# Reverse body bias for minimum off-current: solution key

**Problem.** An n-channel MOSFET is off at $V_{gs}=0$ and $V_{ds}=V_{dd}$. Its retrograde well is an undoped surface layer of thickness $d$ on a ground plane held at body potential. The body lies $V_{sb}\ge 0$ below the source. Find the $V_{sb}$ that minimises $I_{off}=I_{sub}+I_{btbt}$, first for two exponential branches, then for a field-dependent tunnelling current. All currents are magnitudes.

**Data.** $T=$ 300 K, $V_{dd}=$ 1 V, $t_{ox}=$ 2 nm, $d=$ 30 nm. Assumed parameters of the model device:

- relative permittivities 12 (semiconductor) and 4 (oxide);
- threshold voltage at zero body bias $V_{t0}=$ 0.25 V, and subthreshold current extrapolated to threshold $I_T=$ 10⁻⁶ A;
- tunnelling current at zero body bias $I_{btbt,0}=$ 10⁻¹² A;
- halo doping $N=$ 4 × 10¹⁸ cm⁻³, built-in potential $\psi_{bi}=$ 1 V, tunnelling constant $B=$ 2 × 10⁷ V/cm.

## (a) Subthreshold branch (3 points)

Let $\psi_s$ be the surface potential relative to the body. The field in the undoped layer is $\psi_s/d$. With inversion charge neglected and a constant gate offset $V_{fb}$, continuity of displacement gives

$$V_{gs}+V_{sb}=V_{fb}+(1+\gamma)\psi_s,\qquad \gamma=\frac{\epsilon_s t_{ox}}{\epsilon_{ox}d}.$$

Threshold is the condition $\psi_s-V_{sb}=\text{const}$, so $V_t=V_{t0}+\gamma V_{sb}$. The body coefficient $dV_t/dV_{sb}=\gamma$ is constant.

The current varies as $\exp[q(\psi_s-V_{sb})/kT]$, with a prefactor taken as independent of bias and temperature. Hence $S=\ln 10\,(1+\gamma)kT/q$ and

$$I_{sub}=I_{sub,0}\,e^{-aV_{sb}},\qquad a=\frac{\ln 10}{S}\frac{dV_t}{dV_{sb}},\qquad I_{sub,0}=I_T\,10^{-V_{t0}/S}.$$

Numbers: $\gamma=$ 0.200, $S=$ 71.4 mV per decade, $a=$ 6.45 V⁻¹, $I_{sub,0}=$ 3.16 × 10⁻¹⁰ A.

## (b) Smallest model: two exponentials (3 points)

Take $I_{btbt}=I_{btbt,0}\,e^{bV_{sb}}$ with constant $b>0$. Then

$$\frac{dI_{off}}{dV_{sb}}=-aI_{sub}+bI_{btbt}=0\;\Rightarrow\;\frac{I_{sub}}{I_{btbt}}=\frac{b}{a},$$

$$V_{opt}=\frac{1}{a+b}\ln\frac{a\,I_{sub,0}}{b\,I_{btbt,0}}.$$

The second derivative $a^2I_{sub}+b^2I_{btbt}$ is positive, so this is the minimum. It is a reverse bias if $aI_{sub,0}>bI_{btbt,0}$. The minimum current is $(1+a/b)\,I_{sub}(V_{opt})$.

## (c) The tunnelling exponent (3 points)

The drain-to-body reverse bias is $V=V_{dd}+V_{sb}$. For a one-sided abrupt junction depleted on the halo side, the peak field is $F=\sqrt{2qN(\psi_{bi}+V)/\epsilon_s}$. Take $I_{btbt}=KFV e^{-B/F}$ with constant $K$ and $B$. Since $dF/dV=F/[2(\psi_{bi}+V)]$,

$$b=\frac{d\ln I_{btbt}}{dV_{sb}}=\frac1V+\frac{1+B/F}{2(\psi_{bi}+V)}.$$

At $V_{sb}=0$: $F=$ 1.55 × 10⁶ V/cm and $b=$ 4.47 V⁻¹. With this $b$ held constant, part (b) gives

- $V_{opt}=$ 0.561 V;
- $I_{sub}/I_{btbt}=b/a=$ 0.693 at the optimum;
- $I_{off}=$ 2.08 × 10⁻¹¹ A, against 3.17 × 10⁻¹⁰ A without body bias.

## (d) Comparison with the general statement (5 points)

**Condition.** For the field-dependent current, $aI_{sub}=bI_{btbt}$ still marks the stationary point, with $b$ taken there. The slope of the tunnelling branch is

$$bI_{btbt}=K e^{-B/F}\left[F+\frac{V(F+B)}{2(\psi_{bi}+V)}\right].$$

$F$ and $V/(\psi_{bi}+V)$ both grow with $V$, so this slope grows with $V_{sb}$, while $aI_{sub}$ falls. The stationary point is therefore a single minimum. Numerically it lies at $V_{sb}=$ 0.654 V, where $b=$ 2.90 V⁻¹. An exponential tangent to $\ln I_{btbt}$ at that point, inserted in part (b), returns the same $V_{sb}$.

**Constant $b$ from zero bias.** Each term of $b$ decreases with $V$. Holding $b$ at its zero-bias value thus overstates both $b$ and $I_{btbt}$ at $V_{sb}>0$, and the closed form gives too small a $V_{opt}$.

The minimum of $I_{off}$ is lower and lies at a larger $V_{sb}$ when $b$ follows the field than when $b$ keeps its zero-bias value. Both totals are plotted against $V_{sb}$ for the data above, with $T=$ 300 K, $V_{dd}=$ 1 V and $N=$ 4 × 10¹⁸ cm⁻³, together with $I_{sub}$ and the field-dependent $I_{btbt}$. The vertical lines mark the two optima.

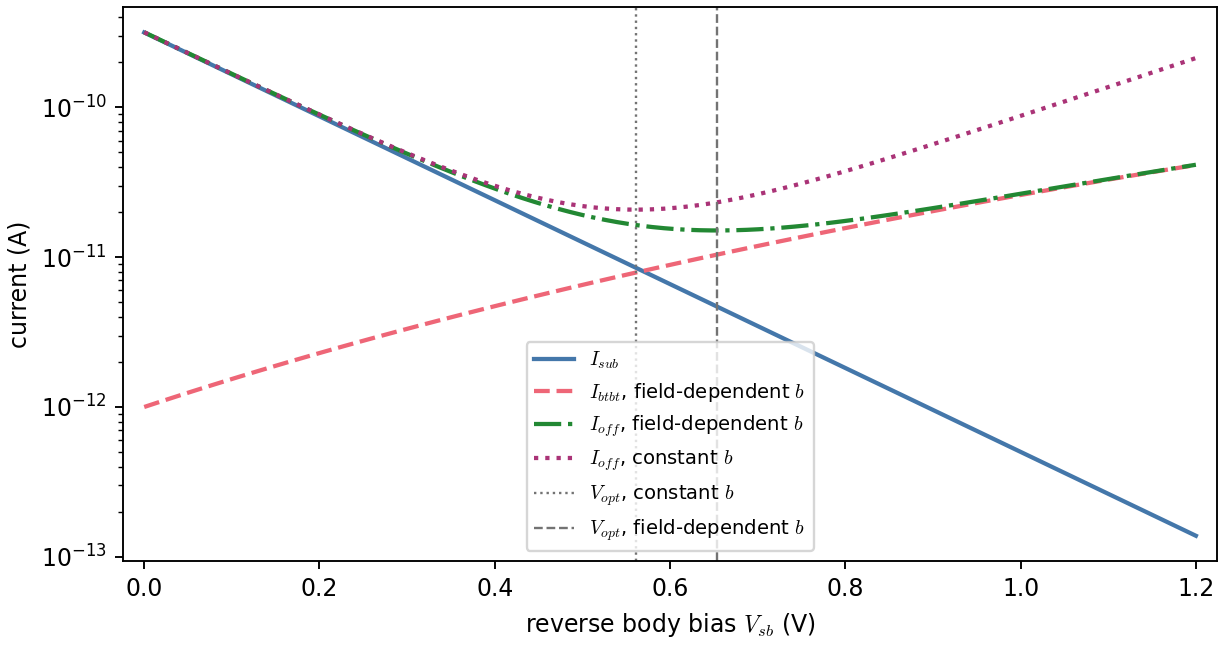

**Halo doping.** Keep $I_{sub}$ and $K$ fixed. A larger $N$ raises $F$, hence $bI_{btbt}$ at every $V_{sb}$, and the optimum falls. In the closed form at fixed $a$ and $b$, the larger $I_{btbt,0}$ has the same effect.

**Temperature.** Keep $V_{t0}$, $I_T$ and the tunnelling current fixed. Then

$$\frac{\partial\ln(aI_{sub})}{\partial\ln T}=\frac{qV_t}{(1+\gamma)kT}-1,$$

which is positive for $V_t>(1+\gamma)kT/q$. The optimum then rises with temperature.

In the table, $a$, $b$ and the zero-bias currents are recomputed for each row.

| Case | $V_{opt}$, $b$ from $V_{sb}=0$ (V) | $V_{opt}$, field-dependent $b$ (V) |
|---|---|---|
| Data above | 0.561 | 0.654 |
| $N=$ 5 × 10¹⁸ cm⁻³ | 0.447 | 0.514 |
| $T=$ 360 K | 0.740 | 0.900 |

**Answer.** The off-current is least where $I_{sub}/I_{btbt}=b/a$. Under the stated premises, the optimum reverse bias falls with halo doping and rises with temperature.